\textbf{Student.} Emission carries a factor $N+1$ and absorption a factor $N$. What stops electrons from draining into the lowest states?

\textbf{Lecturer.} The occupations. Take a model of g-type scattering in silicon: two valleys at opposite ends of one cubic axis, and one phonon of assumed energy $\hbar\omega=$ 63 meV. The phonons form a bath at temperature $T$. A pair of states has energies $\varepsilon$ and $\varepsilon'=\varepsilon+\hbar\omega$. With $x=\hbar\omega/kT$ and $N=1/(e^{x}-1)$, the golden rule for a Hermitian coupling gives
\begin{equation}
W(k\to k')=AN,\qquad W(k'\to k)=A(N+1),\qquad \frac{W(k\to k')}{W(k'\to k)}=e^{-x}=e^{(\varepsilon-\varepsilon')/kT}.
\end{equation}
Here $A$ holds the squared matrix element and the energy delta function, and has the dimension of inverse time. Connected pairs have $A>0$. For occupations strictly between 0 and 1, let $g=f/(1-f)$. The net downward flow is
\begin{equation}
J=A(N+1)f'(1-f)-ANf(1-f')=AN(1-f)(1-f')\left[e^{x}g'-g\right].
\end{equation}
The collision term of a state sums these flows, with a plus sign where it is the lower partner and a minus sign where it is the upper. The prefactor is positive, so each pair vanishes if and only if $g'=e^{-x}g$. Along a chain of connected states, $g=Ce^{-\varepsilon/kT}$.

\textbf{Student.} One $C$ for every state? Your phonon links only energies $\hbar\omega$ apart.

\textbf{Lecturer.} Fair. With this phonon alone,
\begin{equation}
g=Ce^{-\varepsilon/kT}\left[1+b\cos(2\pi\varepsilon/\hbar\omega)\right],\qquad |b|<1,
\end{equation}
also stops every pair. I therefore add a premise: other scattering by the same bath connects all states. Then $C=e^{\mu/kT}$, and $f$ is the Fermi function $f_0$.

\textbf{Student.} So in equilibrium nothing happens.

\textbf{Lecturer.} The two flows are equal, not zero:
\begin{equation}
P=ANf_0(1-f_0')=A(N+1)f_0'(1-f_0).
\end{equation}
Let $\Delta$ be the pair's mean energy minus $\mu$. The energies $\hbar\omega$, $kT$ and $\Delta$ leave two dimensionless ratios, $x$ and $y=\Delta/kT$. Since $N=e^{-x/2}/[2\sinh(x/2)]$ and $f_0(1-f_0')=e^{x/2}/\{2[\cosh y+\cosh(x/2)]\}$,
\begin{equation}
\frac{P}{A}=\frac{1}{4\sinh(x/2)\,[\cosh y+\cosh(x/2)]}.
\end{equation}

\textbf{Student.} Compact, but where are the regimes?

\textbf{Lecturer.} Expand the hyperbolic functions in $x$ at fixed $y$:
\begin{equation}
\frac{P}{A}\simeq
\left\{\begin{array}{ll}
\displaystyle\frac{1}{2x(1+\cosh y)}\left[1-\frac{x^2}{24}-\frac{x^2}{8(1+\cosh y)}\right], & x\to0,\\
e^{-x}\left[1-2e^{-x/2}\cosh y\right], & x\to\infty.
\end{array}\right.
\end{equation}
At fixed $x$, with $c=\cosh(x/2)$ and $s=\sinh(x/2)$,
\begin{equation}
\frac{P}{A}\simeq
\left\{\begin{array}{ll}
\displaystyle\frac{1}{4s(1+c)}\left[1-\frac{y^2}{2(1+c)}\right], & y\to0,\\
\displaystyle\frac{e^{-|y|}}{2s}\left[1-2c\,e^{-|y|}\right], & |y|\to\infty.
\end{array}\right.
\end{equation}

\textbf{Student.} At 300 K, surely one of the $x$ forms will do.

\textbf{Lecturer.} Test it at $y=0$. There $x=$ 2.44, and the relative corrections $5x^2/48$ and $2e^{-x/2}$ are 0.619 and 0.591, both above one half. The two-term forms give $P/A=$ 0.0391 and 0.0357; the closed form gives 0.0571. The corrections are equal at $x=$ 2.40, or $T=$ 304 K, which I take as the crossover.

How far can each two-term form be trusted as the temperature changes? The plot compares both with the closed form for $P/A$, at fixed $y=0$ and $\hbar\omega=$ 63 meV. The small-$x$ form follows the closed form at the warm end and the large-$x$ form at the cold end, but around the marked crossover both lie clearly below it.

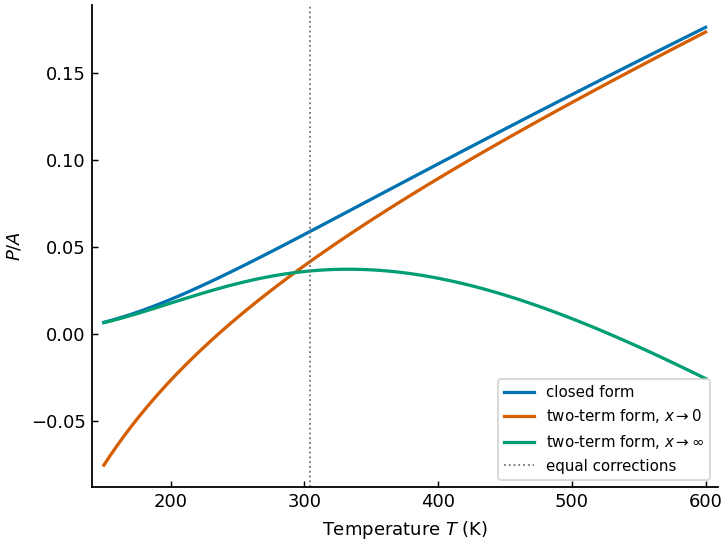

\textbf{Student.} Why not put it at $N=1$?

\textbf{Lecturer.} That answers another question: where stimulated emission equals spontaneous emission. It needs $x=\ln2$, or 1050 K. At 300 K, $N=$ 0.0958.

For the dilute side, assume a lower state 100 meV above $\mu$. Then $y=$ 5.09, the two-term large-$|y|$ form gives 0.00196, and the closed form gives 0.00196.

\textbf{Student.} When I cool a sample, $y$ doesn't stay fixed.

\textbf{Lecturer.} Then hold $\Delta\neq0$ and $\hbar\omega$ fixed as $T\to0$. Keeping the growing exponentials,
\begin{equation}
\frac{P}{A}\to\frac{e^{-x/2}}{e^{|y|}+e^{x/2}}.
\end{equation}
The activation energy is $\hbar\omega$ for $|\Delta|<\hbar\omega/2$ and $|\Delta|+\hbar\omega/2$ beyond. The crossover is at $|\Delta|=\hbar\omega/2=$ 31.5 meV, where $\mu$ meets one of the two levels and $P/A\to e^{-x}/2$. Away from that point, for $0<|\Delta|<3\hbar\omega/2$, the first relative correction is $-\exp(-\bigl||\Delta|-\hbar\omega/2\bigr|/kT)$.

\textbf{Student.} And if the electrons are hotter than the bath?

\textbf{Lecturer.} Give them a Fermi function at $T_e$. Then $g'/g=e^{-\hbar\omega/kT_e}$, so
\begin{equation}
\frac{J}{ANf(1-f')}=e^{\delta}-1,\qquad \delta=\frac{\hbar\omega}{k}\left(\frac1T-\frac1{T_e}\right).
\end{equation}
For small $\delta$ this is $\delta+\delta^2/2$. For large positive $\delta$ it is $e^{\delta}(1-e^{-\delta})$, with emission dominant; for large negative $\delta$ it tends to $-1$, with correction $e^{-|\delta|}$. At an assumed $T_e=$ 330 K, $\delta=$ 0.222, and emission exceeds absorption by a fraction 0.248 of the absorption; the two-term form gives 0.246. Emission reaches twice absorption at $\delta=\ln2$, or $T_e=$ 419 K. At $T_e=T$ the net flow is zero, whatever $\mu$ is.